\section*{Valley coupling added by a diffused germanium spike}

A thin Ge-rich layer inside a silicon quantum well couples the two valleys at $\pm k_0$ along the growth axis $z$. The interfaces couple them too. The task is to find the valley splitting when both act together.

\subsection*{The model and its conventions}

Put $z=0$ at the centre of a well of width $L=$ 10 nm, grown along [001]. The envelope is real and vanishes at the well edges:
\begin{equation}
\psi(z)=\sqrt{\frac{2}{L}}\,\cos\frac{\pi z}{L},\qquad |z|\le \frac{L}{2}.
\end{equation}
The valley states are $\Psi_\pm(z)=\psi(z)\,e^{\pm i k_0 z}$. They are taken as orthonormal, and the lattice-periodic Bloch factors are set to one. A potential $V(z)$, uniform in the plane, then has the off-diagonal element
\begin{equation}
\Delta=\langle\Psi_+|V|\Psi_-\rangle=\int |\psi(z)|^2\,V(z)\,e^{-2ik_0z}\,dz .
\label{eq:coupling}
\end{equation}
Its two diagonal elements are equal, so with a common energy $\varepsilon$ the Hamiltonian is
\begin{equation}
H=\left(\begin{array}{cc}\varepsilon&\Delta\\ \Delta^*&\varepsilon\end{array}\right),
\qquad E_\pm=\varepsilon\pm|\Delta|,\qquad E_v=2|\Delta| .
\label{eq:twolevel}
\end{equation}

The interfaces alone give $\Delta_i=\frac12E_i\,e^{i\theta}$, with an assumed splitting $E_i=$ 0.2 meV and an assumed phase $\theta=$ 2.5 rad. The spike is treated to first order, with $\psi$ and $\Delta_i$ held fixed.

The spike is one atomic layer of Si$_{0.7}$Ge$_{0.3}$ at the well centre. Its model parameters are:
\begin{itemize}
\item an assumed cubic lattice constant $a=$ 0.54 nm, which makes the layer $a/4$ thick;
\item an assumed valley position $k_0=f\,(2\pi/a)$ with $f=$ 0.85, so that $k_0=$ 9.89 nm$^{-1}$;
\item an assumed band-edge rise of $B=$ 0.5 eV per unit Ge fraction $x$;
\item an assumed Gaussian spread (standard deviation) $s=$ 0.15 nm after diffusion.
\end{itemize}
Diffusion conserves the integrated potential
\begin{equation}
S=\int U(z)\,dz=xB\,\frac a4 ,
\end{equation}
which is 20.2 meV\,nm here. The diffused profile, centred at $z_s$, is
\begin{equation}
U(z)=\frac{S}{\sqrt{2\pi}\,s}\,\exp\left[-\frac{(z-z_s)^2}{2s^2}\right].
\end{equation}

\subsection*{A wrong attempt}

\textbf{This attempt is wrong. Its final answer is wrong too.}

``First I find the splitting that the spike would produce alone. The envelope hardly changes across the spike, so I take $|\psi|^2$ at $z_s$. The Gaussian contributes its Fourier factor at wave number $2k_0$:
\begin{equation}
E_s=2S\,|\psi(z_s)|^2\,e^{-2k_0^2s^2}.
\label{eq:spikealone}
\end{equation}
At the centre $|\psi(0)|^2=2/L$, and the exponential is 0.0123. So $E_s=$ 0.0993 meV.

``The interfaces already split the valleys by $E_i$. The spike splits them further, so I add:
\begin{equation}
E_{\mathrm{wrong}}=E_i+E_s .
\label{eq:wrong}
\end{equation}
The valley splitting is 0.299 meV.''

\textbf{Stop and predict.} Keep the envelope weight fixed and slide the spike along $z$. What does Eq.~(\ref{eq:wrong}) say will happen to the splitting?

It says that nothing happens, because $z_s$ has dropped out. Yet the coupling integral contains $e^{-2ik_0z}$, which is sensitive to position. That is worth a sharper test.

\subsection*{The symptom}

Place two identical spikes at $z=\pm b$, with $b=\pi/(4k_0)$. They lie half of the distance $\pi/k_0$ apart, and by symmetry they see the same envelope weight.

\textbf{Stop and predict.} How much valley coupling do the two spikes add together?

Moving a profile by $b$ multiplies its Fourier component at $2k_0$ by $e^{-2ik_0b}$. For the pair the factors add to
\begin{equation}
e^{-2ik_0b}+e^{2ik_0b}=2\cos(2k_0b)=2\cos\frac{\pi}{2}=0 .
\end{equation}
With the envelope weight constant across each spike, the pair adds no coupling. The splitting must remain $E_i=$ 0.2 meV.

The rule of the wrong attempt adds $E_s$ twice. With the central envelope weight for both spikes it predicts 0.399 meV. A rule that assigns a splitting to a pair with zero coupling cannot be right.

\subsection*{The faulty line}

\textbf{Stop and predict.} Which equation fails: (\ref{eq:spikealone}) or (\ref{eq:wrong})?

Equation~(\ref{eq:spikealone}) is sound for a spike acting alone, as the derivation below confirms for $S>0$. The faulty line is Eq.~(\ref{eq:wrong}). The potentials add, so by the linear integral (\ref{eq:coupling}) the complex couplings add. A splitting is twice the modulus of the total coupling, and
\begin{equation}
2|\Delta_i+\delta\Delta|\neq 2|\Delta_i|+2|\delta\Delta|
\end{equation}
unless the two terms have the same phase or one of them vanishes. The attempt took the moduli first and thereby discarded the relative phase.

\subsection*{The mended derivation}

\textbf{Step 1: the spike's complex coupling.} Insert $U$ into Eq.~(\ref{eq:coupling}), replace $|\psi(z)|^2$ by $|\psi(z_s)|^2$, and set $z=z_s+t$. For a spike far from the edges, measured in units of $s$, extend the integral to all $t$:
\begin{equation}
\delta\Delta=\frac{S\,|\psi(z_s)|^2\,e^{-2ik_0z_s}}{\sqrt{2\pi}\,s}
\int_{-\infty}^{\infty}e^{-t^2/(2s^2)-2ik_0t}\,dt .
\end{equation}
Complete the square in the exponent:
\begin{equation}
-\frac{t^2}{2s^2}-2ik_0t=-\frac{(t+2ik_0s^2)^2}{2s^2}-2k_0^2s^2 .
\end{equation}
The shifted Gaussian integrates to $\sqrt{2\pi}\,s$, which leaves
\begin{equation}
\delta\Delta=S\,|\psi(z_s)|^2\,e^{-2ik_0z_s}\,e^{-2k_0^2s^2}.
\label{eq:spike}
\end{equation}
For $S>0$ its modulus is $E_s/2$, in agreement with Eq.~(\ref{eq:spikealone}).

\textbf{Step 2: add before taking the modulus.} The total coupling is
\begin{equation}
\Delta=\frac{E_i}{2}e^{i\theta}+\frac{E_s}{2}e^{-2ik_0z_s}.
\end{equation}

\textbf{Stop and predict.} Which combination of $\theta$ and $2k_0z_s$ will appear in the splitting, their sum or their difference?

The phases are $\theta$ and $-2k_0z_s$, so their difference is $\theta+2k_0z_s$. Squaring the modulus gives
\begin{equation}
E_v^2=E_i^2+E_s^2+2E_iE_s\cos(\theta+2k_0z_s).
\label{eq:right}
\end{equation}

\textbf{Step 3: check the origin.} If the origin moves to $z=b$, the new coordinate is $z'=z-b$, and both couplings acquire the factor $e^{2ik_0b}$. Their relative phase, and hence $E_v$, stays the same. The number assigned to $\theta$ therefore has meaning together with the chosen origin, here the well centre.

\textbf{Step 4: find the period.} When $z_s$ moves by $\pi/k_0$, the argument of the cosine grows by $2\pi$. With a fixed envelope weight the interference repeats after
\begin{equation}
\delta z=\frac{\pi}{k_0},
\end{equation}
which is 0.318 nm in this model.

\subsection*{The size of the error}

At the well centre $z_s=0$, so the relative phase is $\theta$.

\textbf{Stop and predict.} The cosine of 2.5 rad is −0.801. Does the spike raise or lower the splitting set by the interfaces?

It lowers it. Equation~(\ref{eq:right}) gives
\begin{equation}
E_v=\sqrt{E_i^2+E_s^2+2E_iE_s\cos\theta},
\end{equation}
or 0.134 meV. This is below the interface value of 0.2 meV, whereas the wrong attempt found an increase to 0.299 meV. The slip overstates the splitting by 0.165 meV, a factor of 2.23. These values belong to the model with its assumed parameters.

The error has a compact form:
\begin{equation}
E_{\mathrm{wrong}}^2-E_v^2=4E_iE_s\sin^2\left(\frac{\theta+2k_0z_s}{2}\right).
\end{equation}
The right side is never negative, so the wrong rule reports the upper limit of the splitting at every spike position.

Now move the spike from the centre in quarter periods, keeping the envelope weight at its central value:
\begin{center}
\begin{tabular}{ccc}
\hline
$z_s/(\pi/k_0)$ & $E_v$ (meV) & $E_{\mathrm{wrong}}$ (meV)\\
\hline
0 & 0.134 & 0.299\\
1/4 & 0.162 & 0.299\\
1/2 & 0.286 & 0.299\\
3/4 & 0.271 & 0.299\\
1 & 0.134 & 0.299\\
\hline
\end{tabular}
\end{center}
The middle column returns to its first value after one period. The last column never moves.

\textbf{Stop and predict.} Under the same fixed weight, where near the centre is the splitting smallest?

The two couplings must oppose each other, so $\theta+2k_0z_s=\pi$ and
\begin{equation}
z_s=\frac{\pi-\theta}{2k_0}.
\end{equation}
This is 0.0324 nm from the centre. There $E_v=|E_i-E_s|=$ 0.101 meV.

The valley splitting $E_v$ from Eq.~(\ref{eq:right}) is plotted against the spike position $z_s$, with the envelope weight fixed at its central value, $E_i=$ 0.2 meV, $\theta=$ 2.5 rad and $s=$ 0.15 nm. It oscillates with the period $\pi/k_0$ and dips below the interface value $E_i$ around each minimum. The wrong rule gives a level line that the curve touches only at its maxima.

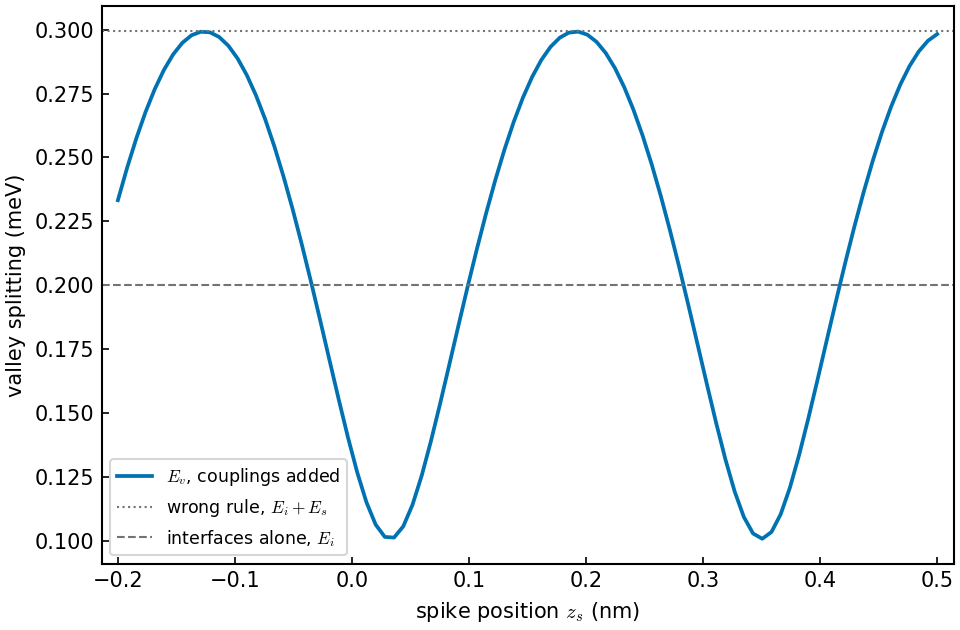

\subsection*{One last check: how slow must the envelope be?}

\textbf{Stop and predict.} Is it enough that $s$ is small compared with $L$?

Keep the full cosine for the central spike. Since $|\psi|^2=[1+\cos(2\pi z/L)]/L$, the cosine shifts the wave number $2k_0$ by $\pm2\pi/L$. With this cosine form and the integral both extended to all $z$, Eq.~(\ref{eq:spike}) is multiplied by
\begin{equation}
C=\frac12\left[1+e^{-2\pi^2s^2/L^2}\cosh\left(\frac{4\pi k_0s^2}{L}\right)\right].
\end{equation}
For $C$ to approach one, $4\pi k_0s^2/L$ must also be small. So $s$ has to be small compared with $\sqrt{L/(4\pi k_0)}$, which is 0.284 nm here, a shorter length than $L$.

In this model $C=$ 1.017. Replacing $E_s$ by $CE_s$ changes the splitting from 0.1343 meV to 0.1335 meV. The factor $C$ is real and positive, so it leaves the relative phase at the centre untouched.